# Equal mobilities in a concentrated salt bridge

A bridge of 3.5 mol/L KCl meets 0.1 mol/L KOH, the bath of an alkaline electroless study. A simple estimate of the residual junction potential assumes a bridge salt whose two ions have equal mobilities. This page drops that assumption.

## Where the assumption enters

Premises: ideal, fully dissociated solutions at uniform temperature, composition-independent mobilities, the Nernst–Einstein relation, no convection and zero current. Mobilities $u_i$ are positive magnitudes and $z_i$ are signed charge numbers. The flux of ion $i$ is

$$J_i=-\frac{u_iRT}{|z_i|F}\frac{dc_i}{dx}-\operatorname{sgn}(z_i)\,u_ic_i\frac{d\phi}{dx}.$$

Setting $\sum z_iJ_i=0$ gives

$$\frac{d\phi}{dx}=-\frac{RT}{F}\,\frac{\sum\operatorname{sgn}(z_i)u_i\,dc_i/dx}{\sum|z_i|u_ic_i}.$$

Henderson's premise is linear mixing: every $c_i$ runs linearly from bath ($x=0$) to bridge ($x=1$), with $x$ the mixing fraction. Define

- for the bath, $S=\sum\operatorname{sgn}(z_i)u_ic_i$ and $L=\sum|z_i|u_ic_i$;
- for the 1:1 bridge salt at concentration $c_s$, $S_s=(u_+-u_-)c_s$ and $B=(u_++u_-)c_s$.

The numerator sum is then the constant $S_s-S$, and the denominator is $L+x(B-L)$. Integration gives

$$\phi_{\rm bridge}-\phi_{\rm bath}=\frac{RT}{F}\,\frac{S-S_s}{B-L}\ln\frac{B}{L}.$$

Equal mobilities enter here, as $S_s=0$ and $B=2uc_s$. For $B\gg L$ the simple estimate follows:

$$\phi_0=\frac{RT}{F}\,\frac{S}{B}\ln\frac{B}{L}.$$

## The first correction

Let $\delta=(u_+-u_-)/(u_++u_-)$, so that $S_s=\delta B$. Compare the real bridge with an equal-mobility one of the same $B$, facing the same bath. The difference is linear in $\delta$, and to leading order in $L/B$ it is

$$\Delta\phi=-\frac{RT}{F}\,\delta\ln\frac{B}{L},\qquad \frac{\Delta\phi}{\phi_0}=-\frac{\delta B}{S}.$$

At fixed bath and mobilities, $|\phi_0|$ falls with $c_s$ once $B>eL$, whereas $|\Delta\phi|$ grows logarithmically. A small $\delta$ is therefore not enough to justify the assumption: the condition is $|\delta|\ll|S|/B$.

## Size for KCl against KOH

The model uses assumed mobilities of 7.6 × 10⁻⁴ (K⁺), 7.9 × 10⁻⁴ (Cl⁻) and 20 × 10⁻⁴ (OH⁻) cm²/(V s), at 298 K. They give $\delta$ = −0.0194 and $S/B$ = −0.0229, so the condition is not met.

| Contribution | Leading order (mV) | Full Henderson (mV) |
|---|---:|---:|
| Equal-mobility bridge | −1.75 | −1.84 |
| Correction for unequal mobilities | 1.48 | 1.56 |
| Sum | −0.268 | −0.282 |

The correction has the opposite sign to the equal-mobility term and 84.7 % of its magnitude. Fast OH⁻ entering the bridge makes the bridge negative; Cl⁻, slightly faster than K⁺, leaves the bridge and makes it positive.

The two terms cancel when $S_s=S$, that is, at

$$c_s^*=\frac{S}{u_+-u_-},$$

which is 4.13 mol/L in this model. Above that concentration the potential changes sign. The small sum is thus a cancellation between two unequal-mobility effects, one in the bath and one in the bridge, and its value depends on the assumed difference between the K⁺ and Cl⁻ mobilities.

The plot below shows the two full Henderson contributions and their sum against the bridge concentration $c_s$, for the bath of 0.100 mol/L KOH at 298 K and the assumed mobilities. The equal-mobility term shrinks as $c_s$ rises while the correction slowly grows, so the sum climbs towards zero, which it reaches at $c_s^*$, close to the right-hand edge.

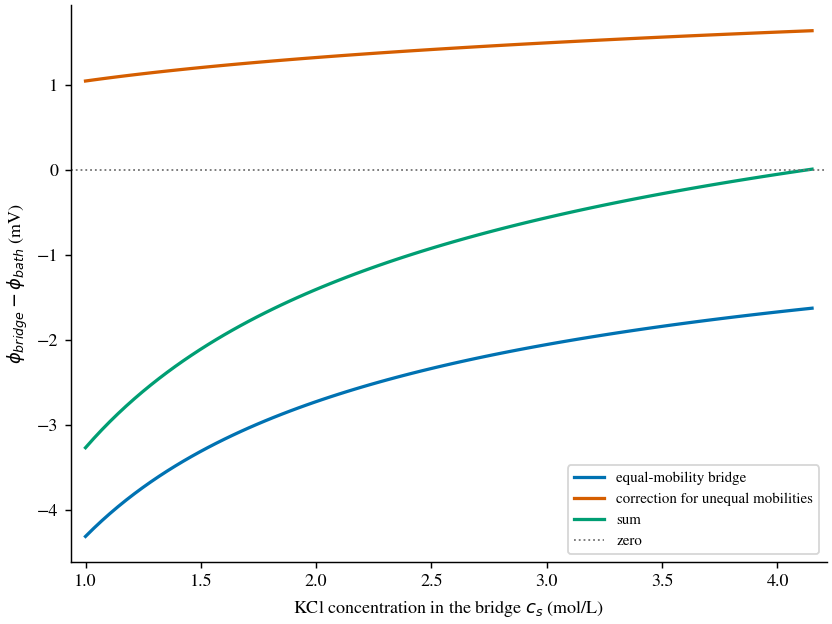

